# How many electric dipole lines are there in the array 4d⁶–4d⁵4f of Gd²²⁺?

**Question**

I want the number of electric dipole lines between the configurations $4d^6$ and $4d^5\,4f$ of Gd$^{22+}$ without listing their levels. Suppose that for each configuration I know the number of states, $g_1$ or $g_2$, and the variance of the magnetic quantum number $M$, $v_1$ or $v_2$. Can the number of lines allowed by the $J$ selection rule be estimated from these four numbers? I would like to see every step, including how the forbidden $0\to0$ pairs are handled, and a comparison with a full count for this array.

**Answer**

If the distributions of $M$ are treated as Gaussian and $v_1+v_2\gg1$, the number of lines is

$$
L\approx\frac{3\,g_1g_2}{\sqrt{8\pi}\,(v_1+v_2)^{3/2}} .
$$

This follows from an identity that turns the count of lines into a count of pairs of states, together with one statistical premise about those pairs.

## 1. Premises and conventions

Angular momenta are in units of $\hbar$.

1. The ion is isolated and in no external field, and nuclear spin is left out. The Hamiltonian then commutes with the total electronic angular momentum $\mathbf J$.
2. The Hamiltonian is diagonalised within each configuration separately. The space of a configuration is invariant under rotations, so it splits into multiplets. A *level* is one such multiplet, made of the *states* with $M=-J,\dots,J$. The number $g$ counts states, and equals the number of Slater determinants of the configuration.
3. The two configurations differ by the move of one electron from a subshell with orbital quantum number $\ell$ to one with $\ell\pm1$. Their parities are therefore opposite, and every pair of levels passes the parity rule. Since they have the same number of electrons, their $J$ values are either all integers or all half-integers.
4. A *line* is a pair of levels, one from each configuration, that obeys

$$
|J_1-J_2|\le 1\le J_1+J_2 . \tag{1}
$$

The electric dipole operator is a tensor of rank 1, so by the Wigner–Eckart theorem (1) is necessary for a non-zero matrix element. The left inequality says $\Delta J=0,\pm1$. The right one removes $0\to0$ and keeps $\tfrac12\to\tfrac12$.

Each pair obeying (1) is counted once, whatever its strength or wavelength, and no rule on total spin or total orbital angular momentum is imposed. The count $L$ is thus an upper bound on the number of electric dipole lines with non-zero strength between the two configurations.

## 2. Levels from states

Let $P(M)$ be the number of states of a configuration with projection $M$, and $Q(J)$ the number of its levels with angular momentum $J$. The number $P(M)$ is the dimension of an eigenspace of $J_z$, so it is the same in every basis. We may find it by counting determinants, for each of which $M$ is the sum of $m_\ell+m_s$ over the electrons.

We may also find it by counting levels. A level contributes one state with projection $M$ if $J\ge|M|$, and none otherwise. Hence

$$
P(M)=\sum_{J\ge|M|}Q(J),\qquad Q(J)=P(J)-P(J+1). \tag{2}
$$

The first relation shows that $P(-M)=P(M)$, so the mean of $M$ vanishes. With equal weight for every state, the number of states and the variance are

$$
g=\sum_M P(M),\qquad v=\langle M^2\rangle=\frac1g\sum_M M^2P(M). \tag{3}
$$

By premise 4, the number of lines is

$$
L=\sum_{J_1,J_2\ \text{obeying (1)}}Q_1(J_1)\,Q_2(J_2). \tag{4}
$$

No radial integral enters (2) or (4). The count is therefore independent of the coupling scheme, and it is fixed by the orbital quantum numbers and the occupation numbers of the open subshells of the two configurations.

## 3. The selection rule as a difference of two counts

Take one level $J_1$ of the first configuration and one level $J_2$ of the second. Form all pairs of their states, one state from each level, and label each pair by

$$
K=M_1+M_2 .
$$

By premise 3, $K$ is an integer. Let $w(K)$ be the number of pairs with a given $K$.

The pairs form a basis of the product of two representations of the rotation group. By the Clebsch–Gordan series, this product contains each angular momentum

$$
j=|J_1-J_2|,\ |J_1-J_2|+1,\ \dots,\ J_1+J_2
$$

once. The argument that gave (2) applies to the product as well: $w(K)$ is the number of these $j$ with $j\ge|K|$. It follows that $w(1)-w(2)$ is the number of times $j=1$ occurs in the series. That number is one if 1 lies between $|J_1-J_2|$ and $J_1+J_2$, which is condition (1), and zero otherwise:

$$
w(1)-w(2)=\begin{cases}1&\text{if the two levels form a line,}\\[2pt]0&\text{if they do not.}\end{cases} \tag{5}
$$

This takes care of the cases at small $J$. For $J_1=J_2=0$ the single pair has $K=0$, so $w(1)=w(2)=0$ and nothing is counted. For $J_1=J_2=\tfrac12$ we have $w(1)=1$ and $w(2)=0$, so one line is counted.

Now sum (5) over all pairs of levels. Each pair of states belongs to one pair of levels, so the sum of the $w(K)$ is the total number of pairs of states with the label $K$. This is the convolution

$$
W(K)=\sum_M P_1(M)\,P_2(K-M). \tag{6}
$$

The right side of (5) sums to the number of lines, and we obtain

$$
\boxed{L=W(1)-W(2).} \tag{7}
$$

No approximation has been made in passing from (4) to (7).

The total and the variance of $W$ follow from (3). There are $g_1g_2$ pairs in all. When all pairs have equal weight, $M_1$ and $M_2$ are independent and each has zero mean, so the cross term in $\langle(M_1+M_2)^2\rangle$ vanishes:

$$
\sum_K W(K)=g_1g_2,\qquad \langle K\rangle=0,\qquad v_K\equiv\langle K^2\rangle=v_1+v_2 . \tag{8}
$$

The two variances thus enter the problem through their sum.

## 4. The values of $g$ and $v$ for a configuration

A subshell $\ell$ has $G=4\ell+2$ spin-orbitals. Label them by $a$, and call their projections $\mu_a=m_\ell+m_s$. These are symmetric about zero, so $\sum_a\mu_a=0$. Over the $G$ spin-orbitals, $m_\ell$ and $m_s$ are independent, with mean squares $\ell(\ell+1)/3$ and $1/4$. The variance for one electron is therefore

$$
\sigma_\ell^2=\frac1G\sum_a\mu_a^2=\frac{\ell(\ell+1)}{3}+\frac14 . \tag{9}
$$

For $N$ electrons in the subshell, the Pauli principle allows one determinant for each choice of $N$ spin-orbitals out of $G$. Write $M=\sum_a n_a\mu_a$, with occupation numbers $n_a=0$ or $1$. The fraction of determinants in which a given spin-orbital is occupied, and the fraction in which two given ones are occupied, are

$$
\langle n_a^2\rangle=\langle n_a\rangle=\frac NG,\qquad \langle n_an_b\rangle=\frac{N(N-1)}{G(G-1)}\quad(a\ne b).
$$

Squaring $\sum_a\mu_a=0$ gives $\sum_{a\ne b}\mu_a\mu_b=-G\sigma_\ell^2$. Then

$$
\langle M^2\rangle=\frac NG\,G\sigma_\ell^2-\frac{N(N-1)}{G(G-1)}\,G\sigma_\ell^2=N\sigma_\ell^2\left(1-\frac{N-1}{G-1}\right),
$$

so that

$$
g(\ell^N)=\binom GN,\qquad v(\ell^N)=\frac{N(G-N)}{G-1}\,\sigma_\ell^2 . \tag{10}
$$

The occupations of different subshells are chosen independently. For a configuration with several subshells, the numbers $g$ therefore multiply and the variances $v$ add. A closed subshell has $g=1$ and $v=0$, and drops out.

## 5. The statistical step

The label $K$ is a sum of the projections of all the open-subshell electrons of both configurations. The statistical premise is that its distribution, including the difference between neighbouring values near $K=0$, may be taken from a Gaussian with the total and the variance (8). Since $K$ advances in steps of one, this Gaussian is

$$
W_{\rm G}(K)=\frac{g_1g_2}{\sqrt{2\pi v_K}}\exp\!\left(-\frac{K^2}{2v_K}\right). \tag{11}
$$

The same function results if $P_1$ and $P_2$ are each taken as Gaussian and the sum (6) is replaced by an integral, because the convolution of two Gaussians is a Gaussian whose variance is the sum of theirs.

Inserting (11) in (7) gives

$$
L_{\rm G}=\frac{g_1g_2}{\sqrt{2\pi v_K}}\left(e^{-1/(2v_K)}-e^{-2/v_K}\right). \tag{12}
$$

For $v_K\gg1$ we expand the exponentials. The bracket becomes $\frac{2}{v_K}-\frac{1}{2v_K}=\frac{3}{2v_K}$ to first order, and with $2\sqrt{2\pi}=\sqrt{8\pi}$ the result is

$$
\boxed{L\approx L_0=\frac{3\,g_1g_2}{\sqrt{8\pi}\,(v_1+v_2)^{3/2}}.} \tag{13}
$$

Its range of validity is that of premises 1 to 4, the Gaussian premise (11), and $v_1+v_2\gg1$.

The error of the last expansion can be bounded. The bracket in (12) equals the integral of $e^{-u}$ from $u=1/(2v_K)$ to $u=2/v_K$, an interval of length $3/(2v_K)$. The integrand lies between its values at the two ends, so

$$
e^{-2/v_K}<\frac{L_{\rm G}}{L_0}<e^{-1/(2v_K)} . \tag{14}
$$

Thus $L_0$ exceeds $L_{\rm G}$, and their ratio tends to one as $v_K$ grows.

The exponent $3/2$ has two sources. A factor $v_K^{-1/2}$ is the height of a normalised distribution of width $\sqrt{v_K}$. A further factor $v_K^{-1}$ is the relative drop of that distribution between $K=1$ and $K=2$, which is set by its curvature at the top.

## 6. The factor 3 as the three values of $\Delta J$

The same result follows directly from (4) under the stronger premise that each $P_i$ is Gaussian with $v_i\gg1$. The difference in (2) is then replaced by minus the derivative of $P_i$ at the midpoint $x=J+\tfrac12$:

$$
Q_i\approx\frac{g_i\,x}{\sqrt{2\pi}\,v_i^{3/2}}\exp\!\left(-\frac{x^2}{2v_i}\right).
$$

This function varies on the scale $\sqrt{v_i}\gg1$. To leading order, a level $J$ of the first configuration therefore has

$$
Q_2(J-1)+Q_2(J)+Q_2(J+1)\approx3\,Q_2(J)
$$

partners, and the sum over $J$ becomes an integral over $x$. Put $s=v_1v_2/v_K$, so that $1/s=1/v_1+1/v_2$. Then

$$
L\approx\frac{3g_1g_2}{2\pi(v_1v_2)^{3/2}}\int_0^\infty x^2e^{-x^2/(2s)}\,dx=\frac{3g_1g_2}{2\pi(v_1v_2)^{3/2}}\sqrt{\frac\pi2}\;s^{3/2}.
$$

The factors $(v_1v_2)^{3/2}$ cancel, and $\sqrt{\pi/2}\,/(2\pi)=1/\sqrt{8\pi}$, which reproduces (13). In this form the factor 3 counts the branches $\Delta J=-1,0,+1$.

## 7. First corrections

To allow for a shape that departs from the Gaussian, define for each configuration

$$
\phi_i(\theta)=\langle e^{iM\theta}\rangle=\frac1{g_i}\sum_M P_i(M)\cos M\theta ,
$$

where the sine terms have cancelled because $P_i$ is even. By the convolution theorem, $\sum_K W(K)e^{iK\theta}=g_1g_2\,\phi_1\phi_2$. Since $K$ is an integer, this is a Fourier series of period $2\pi$. Inverting it at $K=1$ and $K=2$ turns (7) into

$$
L=\frac{g_1g_2}{2\pi}\int_{-\pi}^{\pi}\phi_1(\theta)\,\phi_2(\theta)\,(\cos\theta-\cos2\theta)\,d\theta . \tag{15}
$$

Near $\theta=0$ we have $\phi_i=1-v_i\theta^2/2+\langle M^4\rangle_i\,\theta^4/24-\dots$ Taking the logarithm and adding the two configurations gives

$$
\ln(\phi_1\phi_2)=-\frac{v_K\theta^2}{2}+\frac{\kappa\,\theta^4}{24}+\dots,
$$

with the fourth cumulants

$$
\kappa=\kappa_1+\kappa_2,\qquad \kappa_i=\langle M^4\rangle_i-3v_i^2 . \tag{16}
$$

The other factor of the integrand has the expansion

$$
\cos\theta-\cos2\theta=\frac32\,\theta^2\left(1-\frac{5}{12}\,\theta^2+\dots\right).
$$

In place of (11) we now make the premise that the integral (15) is given by the peak at $\theta=0$, of width $v_K^{-1/2}$, with the limits extended to infinity. We keep the terms of first order in $1/v_K$ and in $\kappa/v_K^2$, and drop the higher cumulants. This gives

$$
L\approx\frac{3g_1g_2}{4\pi}\int_{-\infty}^{\infty}\left(\theta^2-\frac5{12}\,\theta^4+\frac{\kappa}{24}\,\theta^6\right)e^{-v_K\theta^2/2}\,d\theta .
$$

The Gaussian integrals of $\theta^2$, $\theta^4$ and $\theta^6$ are $\sqrt{2\pi/v_K}$ times $1/v_K$, $3/v_K^2$ and $15/v_K^3$ respectively. The first term returns $L_0$, and all three together give

$$
L_1=L_0\left(1-\frac{5}{4v_K}+\frac{5\,\kappa}{8v_K^2}\right). \tag{17}
$$

The term $-5/(4v_K)$ is also the next term in the expansion of (12), so it is present even for a Gaussian. The term in $\kappa$ is the effect of the shape. It lowers the count when the fourth moment of $K$ is smaller than that of a Gaussian with the same variance.

## 8. The array $4d^6$–$4d^5\,4f$ of Gd$^{22+}$

Configuration 1 is $4d^6$ and configuration 2 is $4d^5\,4f$. The closed subshells from $1s$ to $4p$ drop out by section 4. A $d$ subshell has $G=10$ and $\sigma_d^2=9/4$, and an $f$ subshell has $G=14$ and $\sigma_f^2=17/4$.

**The estimate.** Equation (10) gives

$$
g_1=\binom{10}{6}=210,\qquad v_1=\frac{6\cdot4}{9}\cdot\frac94=6,
$$

$$
g_2=\binom{10}{5}\binom{14}{1}=3528,\qquad v_2=\frac{5\cdot5}{9}\cdot\frac94+\frac{17}{4}=10.5.
$$

With $v_K=16.5$, equation (13) yields

$$
L_0=\frac{3\times 210\times 3528}{\sqrt{8\pi}\times(16.5)^{3/2}}\approx 6615.
$$

**The full count.** Each spin-orbital is either empty or occupied, so the numbers $P(M)$ of a subshell are the coefficients in

$$
\prod_{a=1}^{G}\left(1+t\,z^{\mu_a}\right)=\sum_{N,M}P_{\ell^N}(M)\,t^Nz^M .
$$

For a $d$ subshell, $\mu_a$ takes the values $\pm\tfrac52$ once each and $\pm\tfrac32,\pm\tfrac12$ twice each. The coefficient of $t^6$ gives $P_1$. For an $f$ subshell, $\mu_a$ takes the values $\pm\tfrac72$ once each and $\pm\tfrac52,\pm\tfrac32,\pm\tfrac12$ twice each. Multiplying the coefficient of $t^5$ of the $d$ subshell by $\sum_a z^{\mu_a}$ of the $f$ subshell gives $P_2$.

The numbers of levels in the table follow from (2). The column "Partners" gives the number of levels of configuration 2 that obey (1) with one level $J$ of configuration 1. It is $Q_2(1)$ for $J=0$, and $Q_2(J-1)+Q_2(J)+Q_2(J+1)$ for $J\ge1$. The last column is its product with $Q_1(J)$.

| $M$ or $J$ | $P_1$ | $Q_1$ | $P_2$ | $Q_2$ | Partners | Lines |
|---|---|---|---|---|---|---|
| 0 | 34 | 5 | 416 | 17 | 46 | 230 |
| 1 | 29 | 4 | 399 | 46 | 128 | 512 |
| 2 | 25 | 8 | 353 | 65 | 184 | 1472 |
| 3 | 17 | 6 | 288 | 73 | 208 | 1248 |
| 4 | 11 | 7 | 215 | 70 | 202 | 1414 |
| 5 | 4 | 2 | 145 | 59 | 171 | 342 |
| 6 | 2 | 2 | 86 | 42 | 126 | 252 |
| 7 | 0 | 0 | 44 | 25 | – | 0 |
| 8 | 0 | 0 | 19 | 13 | – | 0 |
| 9 | 0 | 0 | 6 | 5 | – | 0 |
| 10 | 0 | 0 | 1 | 1 | – | 0 |

Every level of integer $J$ has one state with $M=0$, so the two configurations have 34 and 416 levels. The last column adds up to

$$
L=5470,
$$

from which the 85 pairs with $J_1=J_2=0$ have been left out. The convolution (6) of the columns $P_1$ and $P_2$ gives $W(1)=69043$ and $W(2)=63573$. Their difference is 5470, as (7) requires.

**The comparison.** The Gaussian (11) gives $W_{\rm G}(1)\approx 70592$ and $W_{\rm G}(2)\approx 64458$, which are too high by 2.2 % and 1.4 %. Since $L$ is less than a tenth of either count, these unequal errors produce a larger relative error in the difference: $L_{\rm G}\approx 6134$ is too high by 12.1 %.

The fourth moments taken from the table give, by (16), $\kappa_1=-15.5$ and $\kappa_2=-36.3$, so that $\kappa=-51.8$. The two corrections in (17) are

$$
-\frac{5}{4v_K}=−0.0758,\qquad \frac{5\kappa}{8v_K^2}=−0.119.
$$

Both lower the estimate, and the one due to the shape is the larger in magnitude.

For this array the four numbers $g_1,g_2,v_1,v_2$ thus give $L_0\approx 6615$, which is 20.9 % above the full count of 5470 lines. With the two corrections the estimate becomes $L_1\approx 5327$, which is 2.6 % below it.

The leading-order curve in the figure follows the exact one at small $\theta$ but lies above it at the peak and on the falling side, an excess that the two corrections largely remove. The exact curve is the integrand of (15) for this array, $(g_1g_2/\pi)\,\phi_1\phi_2\,(\cos\theta-\cos2\theta)$, and the other two are its approximations from section 7, with $v_K=16.5$ and $\kappa=-51.8$. Negative $\theta$ has been folded onto positive $\theta$, so the areas under the complete curves are $L$, $L_0$ and $L_1$.

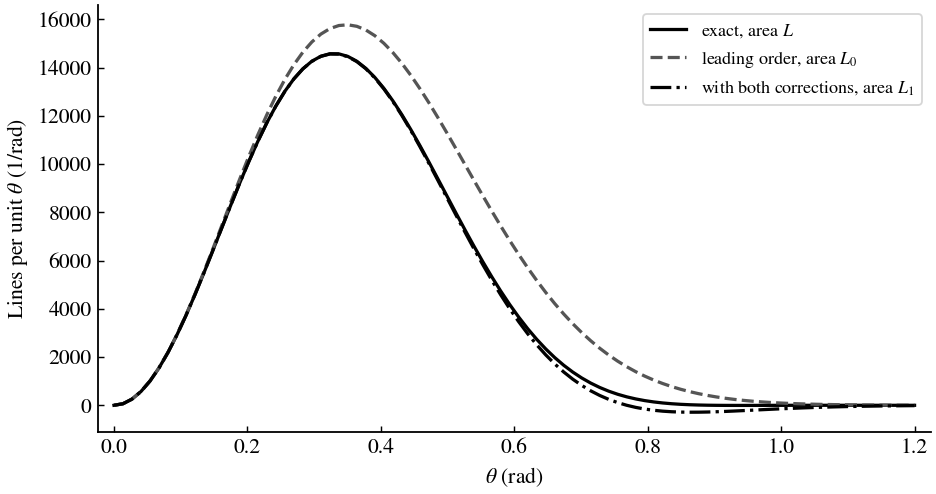

